# Fock scaling: response of a minimal-basis Be atom

## 1. The scaling result

Hartree atomic units are used, with energies in $E_\mathrm{h}$. A point nucleus of charge $Z$ is fixed at the origin, and $N$ nonrelativistic electrons obey

$$H=-\frac12\sum_i\nabla_i^2-Z\sum_i\frac1{r_i}+\lambda\sum_{i<j}\frac1{r_{ij}},$$

with $\lambda=1$ unless stated. For a normalised trial function $\psi$, let $T$ be the kinetic energy, $U=\langle\sum_i 1/r_i\rangle$, $W=\langle\sum_{i<j}1/r_{ij}\rangle$ and $V=-ZU+\lambda W$. Assume that $T$ is finite and $V<0$. Define

$$\psi_\eta=\eta^{3N/2}\,\psi(\eta\mathbf r_1,\dots,\eta\mathbf r_N),\qquad \eta>0 .$$

Raising $\eta$ contracts the function. The substitution $\mathbf r_i'=\eta\mathbf r_i$ shows that the norm is kept, and that the expectation value of an operator homogeneous of degree $k$ in the coordinates is multiplied by $\eta^{-k}$. The kinetic operator has $k=-2$ and each Coulomb term has $k=-1$, so

$$E(\eta)=\eta^2T+\eta V. \tag{1}$$

Since $T>0$, this parabola has its minimum at

$$\eta_*=-\frac{V}{2T},\qquad E_*=-\frac{V^2}{4T}. \tag{2}$$

There the energies are $T_*=\eta_*^2T=V^2/4T$ and $V_*=\eta_*V=-V^2/2T$. The scaled function therefore obeys the virial theorem, whether or not it is an eigenfunction:

$$2T_*+V_*=0,\qquad E_*=-T_* . \tag{3}$$

With the screening constant $\sigma=W/U$, equation (2) reads

$$\eta_*=\frac{U}{2T}(Z-\lambda\sigma),\qquad E_*=-\frac{U^2}{4T}(Z-\lambda\sigma)^2. \tag{4}$$

For the $1s^2$ product of orbitals proportional to $e^{-r}$, $T=1$, $U=2$ and $W=5/8$. Hence $\sigma=5/16$ and, at $\lambda=1$, $\eta_*=Z-5/16$. For Be²⁺ this is 3.6875.

## 2. The reference state

Take the normalised Slater functions

$$\chi_1=\sqrt{a^3/\pi}\;e^{-ar},\qquad \chi_2=\sqrt{b^5/3\pi}\;r\,e^{-br},$$

with overlap $S$. The Be determinant has two electrons in $\chi_1$ and two in $(\chi_2-S\chi_1)/\sqrt{1-S^2}$. Write $a=\eta$ and $b=\eta x$: then $\eta$ is the **scale** and $x=b/a$ the **shape**.

By (1), it is enough to evaluate the integrals at $\eta=1$. With $p=1+x$, the overlap is $S=8\sqrt3\,x^{5/2}/p^4$, and the one-electron elements are:

| Operator $o$ | $o_{11}$ | $o_{22}$ | $o_{12}$ |
|---|---|---|---|
| $-\frac12\nabla^2$ | $1/2$ | $x^2/6$ | $S(2x-1)/6$ |
| $1/r$ | $1$ | $x/2$ | $Sp/3$ |
| $r^2$ | $3$ | $15/(2x^2)$ | $20S/p^2$ |

The sum over the four electrons is $2(o_{11}+o_{22}-2So_{12})/(1-S^2)$. The three rows give $T(x)$, $U(x)$ and $Q(x)=\langle\sum_i r_i^2\rangle$.

For the radial densities $\rho_{ij}=4\pi r^2\chi_i\chi_j$, the repulsion integrals are $(ij|kl)=\iint\rho_{ij}(r)\rho_{kl}(r')\,dr\,dr'/\max(r,r')$:

$$(11|11)=\frac58,\qquad (22|22)=\frac{93x}{256},\qquad (12|12)=\frac{11S^2p}{48},$$

$$(11|22)=\frac x2-\frac{x^5(x+3)}{2p^5},\qquad (11|12)=\frac{Sp}{3}\left[1-\frac{p^3(x+6)}{(x+3)^4}\right],$$

$$(12|22)=S\left[\frac x2-\frac{8x^5(21+70x+61x^2)}{3(1+3x)^6}\right].$$

In terms of Coulomb and exchange integrals of the orthonormal orbitals, $W=J_{11}+J_{22}+4J_{12}-2K_{12}$. Expanding in $\chi_1$ and $\chi_2$ gives

$$W(x)=\frac{(11|11)+(22|22)+(4-2S^2)(11|22)+(6S^2-2)(12|12)-4S\,[(11|12)+(12|22)]}{(1-S^2)^2}.$$

Equation (2) eliminates the scale and leaves a function $E_*(x)$. Here and below the shape is optimised in $1/5<x<2/5$. For $Z$ = 4 the minimum lies at $x_0$ = 0.2595, with exponents $a_0$ = 3.685 and $b_0$ = 0.956. The subscript 0 marks values in this scaled reference state:

| $E_0=-T_0$ | $U_0$ | $W_0$ | $Q_0$ | $\sigma_0$ |
|---|---|---|---|---|
| -14.5567 | 8.405 | 4.505 | 17.34 | 0.536 |

A prime denotes $d/dx$. At $x_0$, $E_*''$ = 30.5 and $\sigma'$ = 0.651. All results below belong to this two-parameter model.

## 3. Question

Make one change at a time. Predict the sign and size of the effect on the energy and on the extent of the atom, then calculate them.

- **(a)** The scale is multiplied by 1.1 and held there.
- **(b)** The shape $x$ is multiplied by 1.1, and the scale is reoptimised.
- **(c)** The nucleus is given a finite mass of 9 amu.
- **(d)** The nuclear charge is raised to 5, giving B⁺.
- **(e)** The repulsion is weakened to $\lambda$ = 0.9.
- **(f)** A harmonic trap of frequency $\omega$ = 0.05 atomic units is centred on the nucleus.

## 4. A response rule

Put $s=\eta/\eta_0$, where $\eta_0=a_0$. Add to $H$ a term homogeneous of degree $k$, whose expectation value in the reference state is $P_0$. Since $V_0=-2T_0$, the energy at fixed shape is

$$E(s)=T_0(s^2-2s)+P_0\,s^{-k}. \tag{5}$$

Stationarity requires $2T_0(s-1)=kP_0s^{-k-1}$. Expanding in $P_0/T_0$ gives the scale to first order and the energy to second order:

$$\delta s=\frac{kP_0}{2T_0},\qquad \delta E=P_0-\frac{(kP_0)^2}{4T_0}. \tag{6}$$

**At fixed shape, the atom contracts if $kP_0>0$ and expands if $kP_0<0$.** For $k=-1$, equation (5) is a parabola and (6) has no remainder.

Distinguish three levels of response:

- **Frozen:** $\eta$ and $x$ keep their reference values.
- **Rigid:** $\eta$ is reoptimised at $x=x_0$.
- **Relaxed:** both are reoptimised.

Each level contains the trial functions of the one before, so $E_\text{frozen}\ge E_\text{rigid}\ge E_\text{relaxed}$. The reference energy is stationary in both parameters, so their shifts do not enter at first order. All three levels thus share the first-order term $P_0$, which is the variational Hellmann–Feynman theorem.

## 5. Answers

### (a) Forced contraction

**Reasoning.** The kinetic energy rises by $(s^2-1)T_0$ and the potential energy falls by $2(s-1)T_0$. The linear terms cancel, leaving $\delta E=T_0(s-1)^2$, positive for either sign of $s-1$. The virial ratio, potential over kinetic energy with the sign reversed, becomes $2/s$.

**Calculation.** From (1), the kinetic energy changes by 3.057 $E_\mathrm{h}$ and the potential energy by −2.911 $E_\mathrm{h}$. The net rise is 0.146 $E_\mathrm{h}$, and the virial ratio is 1.818. A ratio below 2 identifies a function more compact than its optimum scale.

### (b) Wrong shape, right scale

**Reasoning.** Since $x_0$ is a minimum, the energy rises, by $\tfrac12E_*''(\delta x)^2$ = 0.0103 $E_\mathrm{h}$ to second order. Raising $b/a$ draws the outer function in relative to the core. Equation (3) holds at every shape, so rescaling restores the virial ratio to 2.

**Calculation.** Equation (2) gives $a$ = 3.646, $b$ = 1.040, a rise of 0.00994 $E_\mathrm{h}$ and a virial ratio of 2.000. Satisfying the virial theorem therefore does not show that the shape is optimal. The cost is less than a tenth of that in (a): for equal fractional changes, the shape is the softer coordinate.

### (c) Finite nuclear mass

**Reasoning.** Let $M$ be the nuclear mass in electron masses and $1/\mu=1+1/M$. After the centre of mass is separated, the kinetic operator in coordinates relative to the nucleus is

$$-\frac1{2\mu}\sum_i\nabla_i^2-\frac1M\sum_{i<j}\nabla_i\cdot\nabla_j .$$

In a determinant, the expectation value of the second sum consists of products of orbital matrix elements of $\nabla$. These vanish between $s$ orbitals by parity. What remains is a perturbation with $k=-2$ and $P_0=T_0/M>0$. The atom expands, $\delta s=-1/M$ to first order, and the energy rises by $T_0/M$ = 8.87 × 10⁻⁴ $E_\mathrm{h}$.

**Calculation.** Replace $T$ by $T/\mu$ in (2). Both $\eta_*$ and $E_*$ are multiplied by $\mu$ at every $x$, so the optimum shape does not move, and the rigid and relaxed responses coincide. With $M$ = 1.641 × 10⁴, both exponents change by the fraction $\mu-1$ = −6.09 × 10⁻⁵. The energy rises by 8.87 × 10⁻⁴ $E_\mathrm{h}$, or 24.1 meV.

### (d) Larger nuclear charge

**Reasoning.** Here $k=-1$ and $P_0=-U_0\,\delta Z<0$, so at fixed shape the atom contracts and the energy falls. Using $2T_0=U_0(Z-\sigma_0)$ in (6),

$$\delta s=\frac{\delta Z}{Z-\sigma_0},\qquad \delta E=-U_0\,\delta Z-\frac{U_0^2}{4T_0}(\delta Z)^2 .$$

The rigid prediction is a rise of 28.9 % in both exponents and $\delta E$ = -9.618 $E_\mathrm{h}$.

The direction of the shape change follows from (4). The optimum maximises $g=\ln(U/\sqrt T)+\ln(Z-\lambda\sigma)$, and the part of $g'$ that contains $Z$ or $\lambda$ is $-\sigma'/(Z/\lambda-\sigma)$. Because $\sigma'>0$, raising $Z/\lambda$ raises $g'$ and moves the maximum to larger $x$. The 2s exponent should therefore grow by a larger fraction than the 1s exponent.

**Calculation.** Minimising (4) at the new charge gives $x$ = 0.2987. The exponent $a$ rises by 26.9 % and $b$ by 46.1 %, one on each side of the rigid value. The energy changes by -9.657 $E_\mathrm{h}$. By (3), the kinetic energy rises by as much as the total energy falls.

The percentage rise of each exponent above its reference value at $Z$ = 4 is plotted against the new nuclear charge, with $\lambda=1$. The rigid response, common to both exponents, is the straight line $\delta s=\delta Z/(Z-\sigma_0)$. Relaxing the shape leaves $a$ slightly below this line and takes $b$ well above it, so reshaping acts mainly on the 2s function.

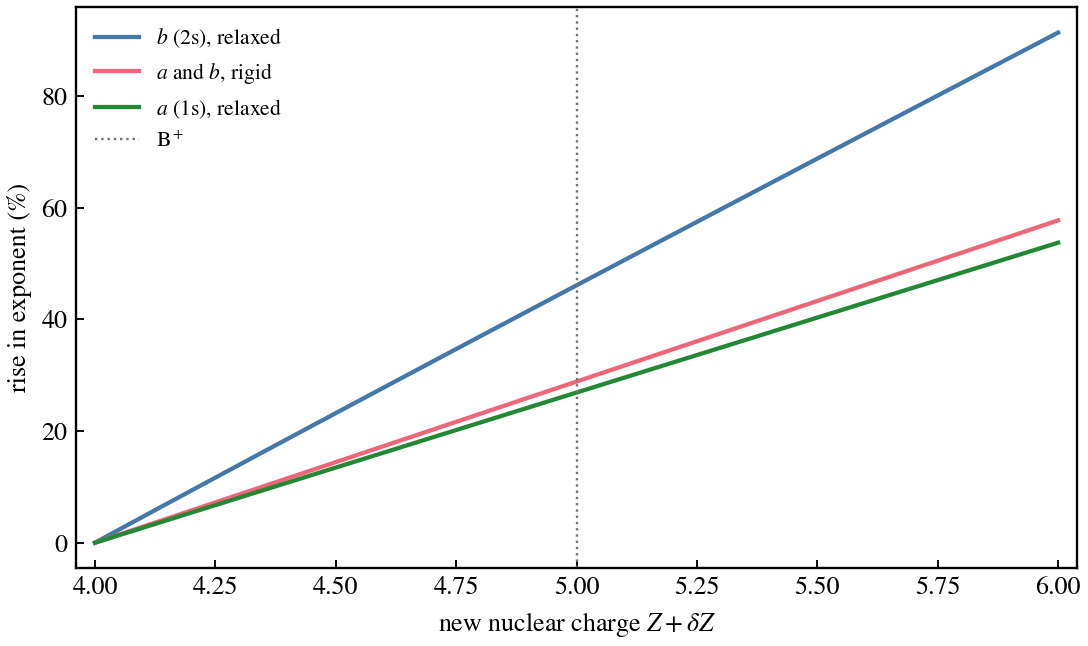

### (e) Weaker repulsion

**Reasoning.** Again $k=-1$, now with $P_0=W_0\,\delta\lambda<0$. At fixed shape the atom contracts and the energy falls:

$$\delta s=-\frac{\sigma_0\,\delta\lambda}{Z-\sigma_0},\qquad \delta E=W_0\,\delta\lambda-\frac{W_0^2}{4T_0}(\delta\lambda)^2 .$$

This predicts a rise of 1.55 % in the scale and $\delta E$ = -0.4540 $E_\mathrm{h}$. The ratio $Z/\lambda$ increases, so $x$ should grow, as in (d). The ion Be²⁺ should contract by a smaller fraction than the rigid atom, because its screening constant $5/16$ is below $\sigma_0$.

**Calculation.** The optimum moves to $x$ = 0.2796. The exponent $a$ rises by 0.770 % and $b$ by 8.59 %, and $\delta E$ = -0.4604 $E_\mathrm{h}$. For Be²⁺, $\eta_*=Z-5\lambda/16$ rises by 0.847 %.

### (f) Harmonic trap

**Reasoning.** The added term $\tfrac12\omega^2\sum_i r_i^2$ has $k=2$ and $P_0=\tfrac12\omega^2Q_0$ = 0.02167 $E_\mathrm{h}$. At fixed shape the atom contracts while its energy rises. Equation (6) predicts that the scale grows by $P_0/T_0$, or 0.149 %.

Write $\bar T$, $\bar V$ and $\bar P$ for the kinetic, Coulomb and trap energies of the scaled function. Stationarity in the scale now gives

$$2\bar T+\bar V=2\bar P .$$

With $E=\bar T+\bar V+\bar P$, it follows that $\bar T=3\bar P-E$ and $\bar V=2E-4\bar P$. To first order, therefore, the kinetic energy rises by $2P_0$ = 0.0433 $E_\mathrm{h}$ and the Coulomb energy falls by the same amount, in both the rigid and the relaxed response.

For the shape, the first-order energy is $E_*(x)+P_*(x)$, with $P_*=\omega^2Q/2\eta_*^2$ and $\eta_*$ taken from (2). Thus $\delta x=-P_*'/E_*''$. Since $P_*'$ = −0.139 at $x_0$, the ratio $x$ should rise by 1.76 %.

**Calculation.** The rigid condition $s^3(s-1)=P_0/T_0$ gives a rise in scale of 0.148 %. For the relaxed response, minimise

$$E(\eta,x)=\eta^2T(x)+\eta V(x)+\frac{\omega^2Q(x)}{2\eta^2}.$$

The ratio $x$ rises by 1.68 %, the kinetic energy by 0.0417 $E_\mathrm{h}$ and the total energy by 0.02134 $E_\mathrm{h}$. The exponent $b$ changes by 1.66 %, more than five times the rigid value. The exponent $a$ changes by -0.02 %, less in magnitude than the rigid value. The contraction is carried mainly by the 2s function.

## 6. Scale against shape

Split each relaxed energy change into the frozen term, the gain from rescaling (rigid minus frozen) and the further gain from reshaping (relaxed minus rigid). Entries are in $E_\mathrm{h}$.

| Change | Frozen, $P_0$ | Rescaling | Reshaping |
|---|---|---|---|
| (c) nuclear mass | 8.87 × 10⁻⁴ | −5.41 × 10⁻⁸ | 0 |
| (d) nuclear charge | −8.405 | −1.213 | −0.0390 |
| (e) repulsion | −0.4505 | −0.00349 | −0.00639 |
| (f) trap | 0.02167 | −3.21 × 10⁻⁵ | −3.02 × 10⁻⁴ |

In each row the frozen term outweighs the two gains together and fixes the sign of $\delta E$. For the change of nuclear charge, rescaling gains more than ten times as much as reshaping. For the trap, reshaping gains more than five times as much as rescaling. By the ordering of the three levels, the rescaling gain is in every case a lower bound on the magnitude of the model's total relaxation energy.